Saturation of trapped process gas with ion flux: limits and scaling

1. The model

A metal film grows under bombardment by ions of the process gas. The ions bury gas in the film, and they also drive out gas that earlier ions have buried. The quantity sought is x, the number of gas atoms per metal atom left in the bulk of the film.

The surface is flat and advances at a constant speed v > 0. The film has a number density n of metal atoms, so the net deposition flux is nv. Ions arrive with a constant flux J per unit film area, and the ion-to-atom ratio is

R = J/(nv).   (1)

Depth z is measured downward from the moving surface, and ξ is the local number of gas atoms per metal atom. The premises are these.

(a) A fraction a of the ions is trapped, uniformly over the zone 0 < z < L. The other ions leave.

(b) Each incident ion can release gas from this zone, with a cross-section s per trapped atom. An atom in the zone therefore escapes with probability sJ per unit time. Released gas leaves the film without being trapped again.

(c) Freshly deposited metal holds no gas. Trapped gas does not diffuse, and below the depth L it is neither added nor removed.

(d) The ion energy and direction are fixed, and a, s and L do not depend on J or ξ. The film is treated as a continuum. The gas is dilute, ξ ≪ 1, and n is taken as constant.

Predict. Follow a thin slice of metal from the moment it is deposited. For how long is it exposed to the ions, and what changes its gas content during that time?

At age t the slice lies at depth z = vt, so it leaves the zone at the age τ = L/v. The trapped flux aJ is shared among nL metal atoms per unit area, which gives a gain rate per metal atom. The loss is proportional to the gas already present. For 0 ≤ t ≤ τ,

dξ/dt = G − kξ,   G = aJ/(nL),   k = sJ,   (2)

with ξ = 0 at t = 0. By premise (c), x is the value of ξ at t = τ.

2. What dimensions decide

Predict. The problem has six parameters: a, J, v, n, s and L. How many dimensionless groups do they form, and how many of these can enter x?

With atoms counted as pure numbers, the dimensions involved are length and time. Buckingham's theorem then gives four independent groups, which can be chosen as a, R, s/L² and

N = nsL.

N is the number of metal atoms in a column of cross-section s and depth L.

Equation (2) reduces the count. It contains the parameters through two rates, G and k, and one time, τ. These form two groups:

Gτ = aR,   kτ = RnsL = u.   (3)

The group s/L² has dropped out. The product aR is the gas implanted per metal atom deposited. The group u is the exposure time τ divided by the mean time 1/k that a trapped atom would survive under continued bombardment.

Since (2) is linear and starts from zero, its solution is proportional to G. Hence

x = aR φ(u),   (4)

where φ is the fraction of the implanted gas that is retained, a function of one variable.

Predict. Suppose that x tends to a finite, nonzero value as the ion flux grows. What must φ do, and on which parameters can that value depend?

Both aR and u are proportional to J, so φ must fall as 1/u. The limit is then proportional to aR/u = a/N. Setting gain equal to loss in (2) fixes the coefficient:

xₛ = G/k = a/(nsL).   (5)

The ion flux cancels because the same ions cause both gain and loss. In a zone filled to the level xₛ, each ion releases on average Nxₛ = a atoms, as many as it leaves behind.

3. The solution

Gas that was trapped a time t′ ago is still present with probability exp(−kt′). Adding the contributions from the whole life of the slice gives

ξ = ∫₀ᵗ G exp(−kt′) dt′ = (G/k)[1 − exp(−kt)].

With t = z/v this is the depth profile in the zone,

ξ(z) = xₛ[1 − exp(−z/ℓ)],   ℓ = v/(sJ) = L/u.   (6)

At z = L the content is frozen in:

x = [a/(nsL)][1 − exp(−RnsL)].   (7)

Comparison with (4) gives

φ(u) = [1 − exp(−u)]/u.   (8)

Equation (7) holds under premises (a) to (d). Because ξ stays below xₛ, the condition a ≪ N keeps the gas dilute at every R.

Predict. What becomes of the fraction 1 − φ that is not retained?

The released flux is sJn times the integral of ξ over the zone. From (6),

∫₀ᴸ ξ dz = xₛL(1 − φ),   (9)

so the released flux is aJ(1 − φ). The buried flux is nvx = aJφ. Their sum is the implanted flux aJ, and all the gas is accounted for.

4. Weak and strong bombardment

Predict. At small u, will the first correction to x = aR be a relative loss of u, or of some fraction of u?

Gas enters a slice at a steady rate, so the average atom is exposed for τ/2, and its chance of release is u/2 to first order. Expanding (7) confirms this:

x = aR(1 − u/2 + u²/6 − …),   u ≪ 1.   (10)

The leading term contains neither s nor L. The first correction, −aR²nsL/2, is quadratic in the ion flux because it takes two ions: one to implant an atom and one to release it. Taylor's theorem with the Lagrange remainder, applied to exp(−u), gives the bounds

1 − u/2 < φ < 1 − u/2 + u²/6

for all u > 0. In this regime ℓ is much greater than L, and the profile (6) is a straight ramp, ξ ≈ aRz/L.

Predict. At large u, does the shortfall from saturation decrease as 1/u?

It decreases faster than any power of 1/u. Equation (7) gives

(xₛ − x)/xₛ = exp(−u).   (11)

By (2), the difference xₛ − ξ decays at the rate k, and exp(−u) is what remains of the gas-free initial state after the time τ. For u ≫ 1 the profile rises within a thin layer of depth ℓ ≪ L and is flat over the rest of the zone. The retained fraction is φ ≈ 1/u, so further ions raise the implanted and the released flux by nearly the same amount.

5. Where the crossover lies

The asymptotes x = aR and x = xₛ meet at u = 1, that is, at

R* = 1/(nsL),   J* = v/(sL).   (12)

Predict. Does a larger trapped fraction a bring saturation at a lower ion flux?

It does not, since a is absent from (12). It multiplies the initial slope and the plateau by the same factor.

The curve lies below both asymptotes. Its ratio to the first is φ, which falls with u, because it is the average of exp(−uw) over 0 ≤ w ≤ 1. Its ratio to the second is 1 − exp(−u), which rises with u. The largest relative departure from the lower of the two asymptotes is therefore at u = 1, where x/xₛ = 1 − 1/e = 0.632.

A local measure of the regime is the logarithmic slope at fixed N and a,

m = d ln x/d ln R = u/[exp(u) − 1].   (13)

Its reciprocal is the series 1 + u/2 + u²/6 + …, so m falls steadily from 1 to 0. Its limiting forms are

m = 1 − u/2 + u²/12 − …   for u ≪ 1,
m = u exp(−u)[1 + exp(−u) + …]   for u ≫ 1.   (14)

Four landmarks describe the transition:

• x has fallen to 9/10 of the linear law at u = 0.215, the root of φ = 9/10.
• x reaches half of xₛ at u = ln 2 = 0.693.
• The slope m is 1/2 at u = 1.26, the positive root of exp(u) = 1 + 2u.
• x reaches 9/10 of xₛ at u = ln 10 = 2.30.

The first and last landmarks are a factor of 10.7 apart in ion flux. Changing a, n, s or L shifts the curve on logarithmic axes and leaves this width unchanged.

6. The other parameters

Predict. At a fixed trapped fraction, a deeper zone places the gas farther from the surface. Does the film keep more of it?

It keeps less. The implanted amount aR is unchanged, and each atom is exposed to release for longer. To see all the dependences together, write (7) in the original variables:

x = [a/(nsL)][1 − exp(−sJL/v)].

Define the exponent of a parameter p as ∂ ln x/∂ ln p with the other five held fixed. The prefactor contributes 1 for a and −1 for each of n, s and L. The bracket contributes m for each of s, J and L, and −m for v.

Parameter | Exponent | Limit at small u | Limit at large u | Value at u = 1
J | m | 1 | 0 | v/(sL)
v | −m | −1 | 0 | sJL
s | m − 1 | 0 | −1 | v/(JL)
L | m − 1 | 0 | −1 | v/(sJ)
a | 1 | 1 | 1 | no crossover
n | −1 | −1 | −1 | no crossover

The leading corrections to these limits follow from (14). Fast growth, a small cross-section and a shallow zone all lead to the same regime,

x = [aJ/(nv)][1 − sJL/(2v) + …],

in which the gas is diluted by the arriving metal. Slow growth leads to the plateau (5), with the correction (11). A large s or L also makes u large, but it lowers the plateau itself, so x falls as 1/s or 1/L. Multiplying J and v by a common factor changes nothing in (7).

Predict. Can the values of x at two ion fluxes determine a, s and L separately?

Take the ratios R and 2R. Since 1 − exp(−2u) factors into [1 − exp(−u)][1 + exp(−u)],

ρ = x(2R)/x(R) = 1 + exp(−u),   (15)

where u belongs to the lower flux. It follows that

N = −ln(ρ − 1)/R,   a = N x(R)/(2 − ρ).

With n known, the two values give a and the product sL. No further values of x can separate s from L, because (7) contains them as that product. The depth profile can separate them, since its scale ℓ = 1/(Rns) contains s without L.

7. Numbers for argon in sputtered tungsten

Represent a tungsten film growing under argon ions by a model with these assumed parameters: metal density n = 6 × 10²² cm⁻³, trapped fraction a = 0.1, zone depth L = 2 nm and release cross-section s = 0.05 nm². The numbers that follow are results of this model. Let the growth speed be v = 0.5 nm/s.

The column holds N = 6 metal atoms, and a slice is exposed for τ = 4 s. The plateau is xₛ = 1.67 %, where percentages of x count argon atoms per hundred tungsten atoms. The crossover lies at R* = 0.167. The corresponding ion flux is J* = 5.00 × 10¹⁴ cm⁻² s⁻¹, a current density of 0.801 A/m² for singly charged ions.

The plot below shows the content (7) against R on logarithmic axes for this film, with a = 0.1 and N = 6 held fixed. The curve follows the linear law x = aR under weak bombardment and levels off at xₛ under strong bombardment. It stays below both asymptotes, and at R*, where they meet, it has reached 0.632 times xₛ.

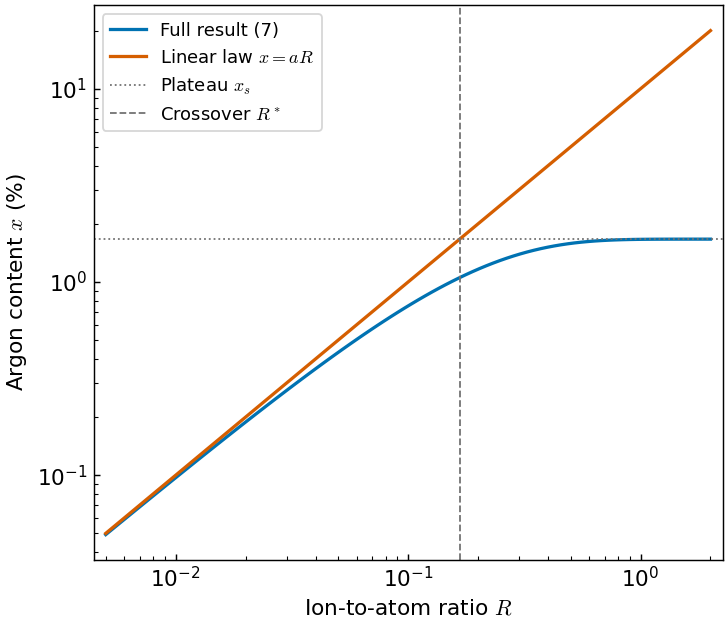

The linear law holds to one part in ten up to R = 0.0358. The content is within one tenth of the plateau from R = 0.384 upward.

Predict. Before reading the table, estimate how much argon is gained by doubling R from 0.5 to 1.

R | u | aR (%) | x (%) | Retained fraction φ | Slope m
0.01 | 0.0600 | 0.100 | 0.0971 | 0.971 | 0.970
0.05 | 0.300 | 0.500 | 0.432 | 0.864 | 0.857
0.2 | 1.20 | 2 | 1.16 | 0.582 | 0.517
0.5 | 3 | 5 | 1.58 | 0.317 | 0.157
1 | 6 | 10 | 1.66 | 0.166 | 0.0149

By (15), that doubling multiplies x by 1.05. The same doubling from R = 0.01 multiplies it by 1.94.

8. Thin and thick films

Let growth and bombardment stop together at a film thickness H. Let (2) hold for every slice from the start of growth, including the period when the film is thinner than L. Gas in the substrate is not counted. The mean content x̄ is the average of ξ over the thickness.

Predict. Is x̄ above or below x, and how fast does the difference vanish as the film thickens?

It is below x, because the slices near the surface have not completed their exposure. For H ≤ L, averaging (6) gives

x̄ = xₛ[1 − φ(uH/L)].

When H is also much smaller than ℓ, this becomes

x̄ = [aRH/(2L)][1 − uH/(3L) + …],

so the mean content starts in proportion to the thickness.

For H ≥ L, add the zone integral (9) to the contribution x(H − L) of the buried metal and divide by H:

x̄ = x(1 − d/H),   d = L{1/u − 1/[exp(u) − 1]} = L(1 − m)/u.   (16)

The film holds as much gas as a uniform film of content x with a gas-free top layer of thickness d. From (14), d = L(1/2 − u/12 + …) at small u, and d ≈ L/u = ℓ at large u. The relative deficit falls as 1/H in both regimes, and strong bombardment shortens the length that sets it.

For the model film at R = 0.2, d = 0.805 nm. At H = 20 nm the mean content is 4.02 % of x below the bulk value x.

9. Resputtering

The ratio R refers to the net deposition flux. Now let metal arrive with flux J₀, all of it sticking, and let each ion sputter away Y metal atoms, with Y constant. Premises (a) to (d) are retained, and nv = J₀ − YJ. In terms of the arrival ratio R₀ = J/J₀,

R = R₀/(1 − YR₀).   (17)

The film grows for R₀ < 1/Y.

Predict. Does resputtering move the plateau, the crossover, or both?

The plateau (5) does not contain v, so it stays where it is. As R₀ approaches 1/Y, the growth speed tends to zero, u diverges and x tends to xₛ. The crossover does move: putting u = 1 in (17) gives

R₀* = 1/(N + Y).

For Y ≪ N the crossover is set by gas release, and R₀* = (1/N)(1 − Y/N + …). For Y ≫ N it lies just below the point where growth stops, and R₀* = (1/Y)(1 − N/Y + …).

At small R₀, inserting (17) in (10) gives

x = aR₀[1 + (Y − N/2)R₀ + …].

The curve of x against R₀ starts by bending upward if Y > N/2 and downward if Y < N/2. With an assumed yield Y = 0.5, the model film is in the second case, and its crossover is at R₀* = 0.154.

10. Unequal depths of implantation and release

Change premise (a) so that the gas is implanted uniformly down to a depth λL. Release still extends to L, and the content is frozen below the greater of the two depths. Keep the definitions of u and xₛ, and require ξ ≪ 1 as before. The gain rate in the implanted zone is now G/λ.

Predict. Does the plateau survive if λ differs slightly from 1?

For λ > 1, a slice reaches the depth L with the content (7) divided by λ. It then gains gas without loss for a further time (λ − 1)τ. Since Gτ = xₛu,

x/xₛ = [1 − exp(−u) + (λ − 1)u]/λ.   (18)

The last term grows without saturating. It equals the limiting value of the other terms at a second crossover, u = 1/(λ − 1).

For λ < 1, a slice gains gas for a time λτ and reaches (xₛ/λ)[1 − exp(−λu)]. It then loses gas without gain for a time (1 − λ)τ, which multiplies its content by exp(−(1 − λ)u):

x/xₛ = [exp(−(1 − λ)u) − exp(−u)]/λ.   (19)

The derivative vanishes where exp(λu) = 1/(1 − λ). The content therefore has a maximum at u = −ln(1 − λ)/λ, and at large u it decays on the scale u = 1/(1 − λ).

Both (18) and (19) reduce to x ≈ aR at small u and to (7) as λ → 1. For λ near 1, both stay close to xₛ in the window

1 ≪ u ≪ 1/|λ − 1|.

In this family of models, a nonzero plateau extending to arbitrarily large flux thus requires equal depths.

For the model film with an assumed λ = 1.1, the second crossover lies at R = 1.67. With an assumed λ = 0.9, the content peaks at R = 0.426, where it is 0.774 times xₛ.

11. The stress due to the gas

Return to equal depths. Suppose that each trapped atom enlarges the stress-free volume of the film isotropically by β/n, with β > 0. To first order in x, the stress-free linear strain is ε = βx/3. Take the film to be a linearly elastic cubic crystal with a cube axis along the surface normal, bonded to a rigid substrate. Tensile stress is counted positive.

Predict. What is the sign of the stress, and where is its crossover?

The substrate prevents expansion in the plane, so both in-plane elastic strains are −ε. The normal stress vanishes because the surface is free, and this requires a normal elastic strain of 2C₁₂ε/C₁₁. Hooke's law then gives the in-plane stress due to the gas in the buried metal:

σ = −Mβx/3,   M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (20)

The stress is compressive and proportional to x, so it has the same crossover R* and the same relative corrections (10) and (11). It starts as −MβaR/3 and saturates at −Mβa/(3nsL).

The compiled room-temperature values for tungsten listed by Blaschke, C₁₁ = 522.39 GPa and C₁₂ = 204.37 GPa, give M = 567 GPa. With an assumed β = 0.5, the gas stress in the model film is −0.0917 GPa at R = 0.01 and −1.10 GPa at R = 0.2, and it approaches −1.57 GPa at saturation.